## Resistivity times mean free path of a free-electron metal

The resistivity of a metal depends on how often its electrons are scattered. The product of resistivity and mean free path does not, if the Fermi surface is a sphere: it is then fixed by the electron density. This section derives the product from the Boltzmann equation and applies it to a narrow line.

### Premises and conventions

The elementary charge is $e>0$, so an electron carries the charge $-e$. SI units are used. Energies $\varepsilon$ are measured from the bottom of the band.

1. **Isotropic band.** The conduction electrons, of density $n$, occupy one band whose energy $\varepsilon(k)$ depends on $k=|\mathbf k|$ alone and increases with $k$. The velocity is
$$\mathbf v=\frac1\hbar\nabla_{\mathbf k}\varepsilon=v(k)\,\hat{\mathbf k},\qquad v(k)=\frac1\hbar\frac{d\varepsilon}{dk}>0 .$$
2. **Counting of states.** With two spin states per wavevector, the number of states per unit volume in $d^3k$ is $2\,d^3k/(2\pi)^3$.
3. **Semiclassical motion.** In a uniform, steady electric field $\mathbf E$, without a magnetic field, $\hbar\,\dot{\mathbf k}=-e\mathbf E$.
4. **Relaxation time.** Scattering returns the occupation $f$ to the Fermi function $f_0(\varepsilon)$ at the rate $-(f-f_0)/\tau(k)$, where $\tau$ depends on $k$ alone.
5. **Linear response and degeneracy.** The current is taken to first order in $\mathbf E$, and the main result is derived in the limit $T\to0$ of the Fermi function. The values of $\tau$ are kept as they are at the temperature of interest.

The mean free path is defined at the Fermi surface by $\lambda=v_F\tau_F$, with $v_F=v(k_F)$ and $\tau_F=\tau(k_F)$. Since $\tau$ is the time that relaxes the current, $\lambda$ is the transport mean free path.

### Step 1: the Fermi wavevector

At $T=0$ the occupied states fill a sphere of radius $k_F$. Counting them gives

$$n=\frac{2}{(2\pi)^3}\int_0^{k_F}4\pi k^2\,dk=\frac{k_F^3}{3\pi^2},
\qquad k_F=(3\pi^2n)^{1/3}.$$

The shape of $\varepsilon(k)$ has not entered, apart from its isotropy and its increase with $k$.

### Step 2: the occupation in a field

In a uniform steady state, the drift of electrons through $\mathbf k$-space balances scattering:

$$-\frac e\hbar\,\mathbf E\cdot\nabla_{\mathbf k}f=-\frac{f-f_0}{\tau}.$$

The difference $f-f_0$ is at least of first order in $\mathbf E$. Replacing $f$ by $f_0$ on the left therefore changes the equation in second order and beyond. By the chain rule, $\nabla_{\mathbf k}f_0=\hbar\mathbf v\,\partial f_0/\partial\varepsilon$, so that

$$f-f_0=e\tau\,(\mathbf E\cdot\mathbf v)\,\frac{\partial f_0}{\partial\varepsilon}.$$

The derivative is negative. Occupation is thus removed from states whose velocity points along $\mathbf E$ and added to states whose velocity points against it, as the negative charge requires.

### Step 3: the conductivity

The equilibrium part $f_0$ carries no current, because it is even in $\mathbf k$ while $\mathbf v$ is odd. The current density is

$$\mathbf j=-e\int\frac{2\,d^3k}{(2\pi)^3}\,\mathbf v\,(f-f_0)
=e^2\int\frac{2\,d^3k}{(2\pi)^3}\,\tau\,\mathbf v\,(\mathbf v\cdot\mathbf E)\left(-\frac{\partial f_0}{\partial\varepsilon}\right).$$

Now write $d^3k=k^2\,dk\,d\Omega$. The angular integral is

$$\int \hat k_i\hat k_j\,d\Omega=\frac{4\pi}{3}\,\delta_{ij}.$$

The off-diagonal entries vanish by reflection. The three diagonal entries are equal by symmetry, and their sum is $\int d\Omega=4\pi$. Hence $\mathbf j=\sigma\mathbf E$ with

$$\sigma=\frac{e^2}{4\pi^3}\,\frac{4\pi}{3}\int_0^\infty k^2v^2\tau\left(-\frac{\partial f_0}{\partial\varepsilon}\right)dk
=\frac{e^2}{3\pi^2}\int_0^\infty k^2v^2\tau\left(-\frac{\partial f_0}{\partial\varepsilon}\right)dk .$$

The substitution $d\varepsilon=\hbar v\,dk$ removes one factor of velocity:

$$\sigma=\frac{e^2}{3\pi^2\hbar}\int_0^\infty k^2\,(v\tau)\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon .$$

The remaining velocity appears only in the product $v\tau$, which is a length. For $T\to0$ the factor $-\partial f_0/\partial\varepsilon$ becomes $\delta(\varepsilon-\varepsilon_F)$, where $\varepsilon_F=\varepsilon(k_F)$, and

$$\sigma_0=\frac{e^2k_F^2}{3\pi^2\hbar}\,\lambda .$$

### Step 4: the product

With $\rho_0=1/\sigma_0$, multiplication by $\lambda$ gives

$$\rho_0\lambda=\frac{3\pi^2\hbar}{e^2k_F^2}.$$

Inserting $k_F^2=(3\pi^2n)^{2/3}$ yields

$$\boxed{\;\rho_0\lambda=\frac{\hbar\,(3\pi^2)^{1/3}}{e^2\,n^{2/3}}\;}$$

Neither $\tau_F$ nor $v_F$ remains. If the scattering rate doubles at fixed $n$, $\lambda$ halves and $\rho_0$ doubles. The effective mass drops out as well, because it enters through $v_F$.

**Check by a displaced sphere.** Take a parabolic band, $\varepsilon=\hbar^2k^2/2m$, and a constant $\tau$. To first order, the solution of Step 2 is $f(\mathbf k)=f_0(\mathbf k+e\tau\mathbf E/\hbar)$, a Fermi sphere centred at $-e\tau\mathbf E/\hbar$. The mean velocity is $-e\tau\mathbf E/m$, so $\mathbf j=(ne^2\tau/m)\mathbf E$. With $\lambda=\hbar k_F\tau/m$,

$$\rho_0\lambda=\frac{m}{ne^2\tau}\,\frac{\hbar k_F\tau}{m}=\frac{\hbar k_F}{ne^2}
=\frac{\hbar(3\pi^2)^{1/3}}{e^2n^{2/3}},$$

in agreement with the boxed result.

### Step 5: the thermal correction

At a finite temperature the Fermi function has a finite width. Its effect on the product can be found for a parabolic band with $v\tau=\lambda$ independent of energy. Then $k^2=2m\varepsilon/\hbar^2$, and the integral needed in $\sigma$ is, after integration by parts,

$$\int_0^\infty\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon
=\int_0^\infty f_0\,d\varepsilon
=k_BT\ln\!\left(1+e^{\mu/k_BT}\right),$$

where $\mu$ is the chemical potential. At $T=0$ this integral equals $\varepsilon_F$. The ratio of the products is therefore

$$\frac{(\rho\lambda)_T}{\rho_0\lambda}=\frac{\varepsilon_F}{k_BT\ln(1+e^{\mu/k_BT})}.$$

The chemical potential follows from the fixed density. Since $k^2dk\propto\varepsilon^{1/2}d\varepsilon$,

$$\int_0^\infty\varepsilon^{1/2}f_0\,d\varepsilon=\frac23\,\varepsilon_F^{3/2}.$$

For $k_BT\ll\mu$, the Sommerfeld expansion turns the left side into

$$\frac23\mu^{3/2}+\frac{\pi^2}{12}(k_BT)^2\mu^{-1/2}+\dots$$

Set $\mu=\varepsilon_F(1-\delta)$ and $t=k_BT/\varepsilon_F$. To leading order the condition reads $-\delta+\pi^2t^2/12=0$. The logarithm equals $\mu/k_BT$ up to the exponentially small term $\ln(1+e^{-\mu/k_BT})$, and so

$$\frac{(\rho\lambda)_T}{\rho_0\lambda}=1+\frac{\pi^2}{12}\left(\frac{k_BT}{\varepsilon_F}\right)^2+O(t^4).$$

### Consequence for a narrow line

Let a line of width $w$ have boundaries that add a relaxation rate $Cv_F/w$ to the bulk rate $v_F/\lambda$. The dimensionless number $C$ describes the cross-section and the surfaces. This additive rate is a further premise. The mean free path in the line, $\lambda_w$, obeys

$$\frac1{\lambda_w}=\frac1\lambda+\frac Cw .$$

The derivation above holds for any value of $\tau_F$, so the product of resistivity and mean free path is the same in the line as in the bulk. Hence

$$\rho_w=\frac{\rho_0\lambda}{\lambda_w}=\rho_0+C\,\frac{\rho_0\lambda}{w}.$$

The resistivity added by the boundaries contains $\rho_0\lambda$ and neither factor separately. At equal $C$ and $w$, the metal with the smaller product has the smaller size-dependent term. In this sense $\rho_0\lambda$ is a figure of merit.

The total resistivity also contains $\rho_0$. Suppose metal A has the lower bulk resistivity, $\rho_A<\rho_B$, but the larger product, $P_A>P_B$, where $P=\rho_0\lambda$. Equating the two line resistivities gives the crossover width

$$w^*=C\,\frac{P_A-P_B}{\rho_B-\rho_A}.$$

For $w<w^*$ metal B has the lower line resistivity, and for $w>w^*$ metal A has it.

### Numerical illustration

Consider a model face-centred cubic metal at 300 K with one conduction electron per atom, a parabolic band with the free-electron mass, and an assumed cubic lattice parameter $a=$ 0.36 nm. The cubic cell holds four atoms, so

$$n=\frac4{a^3},$$

which is 8.57 × 10²⁸ m$^{-3}$. The Fermi wavevector is 13.6 nm$^{-1}$ and the Fermi energy is 7.09 eV. The boxed result gives

$$\rho_0\lambda=\frac{\hbar(3\pi^2)^{1/3}}{e^2}\,\frac{a^2}{4^{2/3}},$$

with the value 6.54 × 10⁻¹⁶ Ω m², or 654 Ω nm². The relative thermal correction from Step 5 is 1.1 × 10⁻⁵ at this temperature.

To separate the two factors, one of them must be supplied. For an assumed bulk resistivity of 20 Ω nm, the mean free path is 32.7 nm. In a line of width 20 nm with an assumed boundary coefficient $C=$ 0.5, the boundaries add 16.3 Ω nm, and the line resistivity becomes 36.3 Ω nm. A different assumed bulk resistivity would change $\lambda$ and the total, but it would leave the added term as it is. These values belong to the model metal defined by the assumed parameters.

The line resistivities of two metals cross at $w^*=$ 16.3 nm: metal B has the lower one in narrower lines, metal A in wider lines. Plotted is $\rho_w$ against $w$ at $C=$ 0.5 for both. Metal A is the model metal with $a=$ 0.36 nm and $\rho_0=$ 20 Ω nm, and metal B is assumed to have 3/2 of its bulk resistivity and half its product $\rho_0\lambda$.

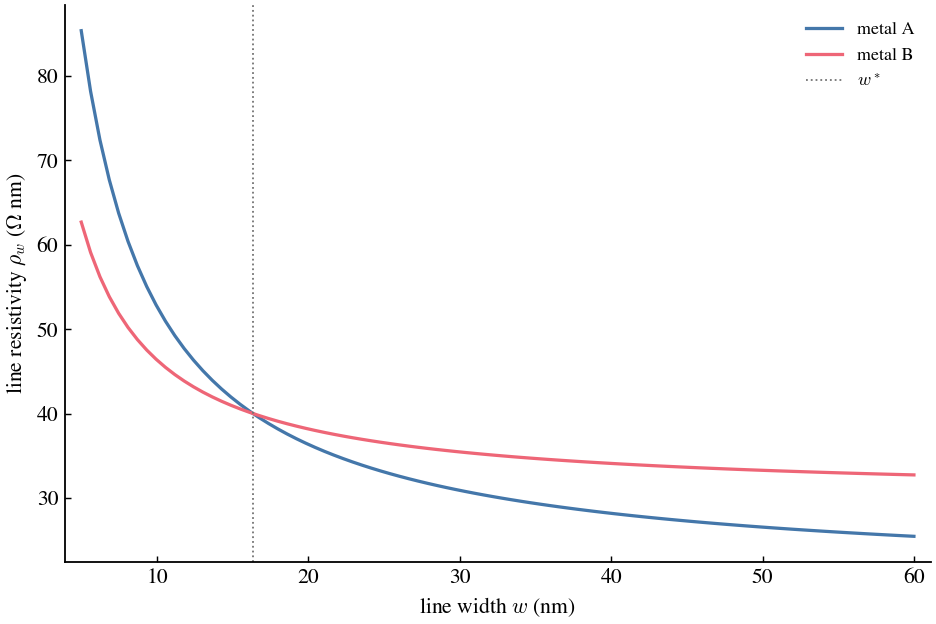

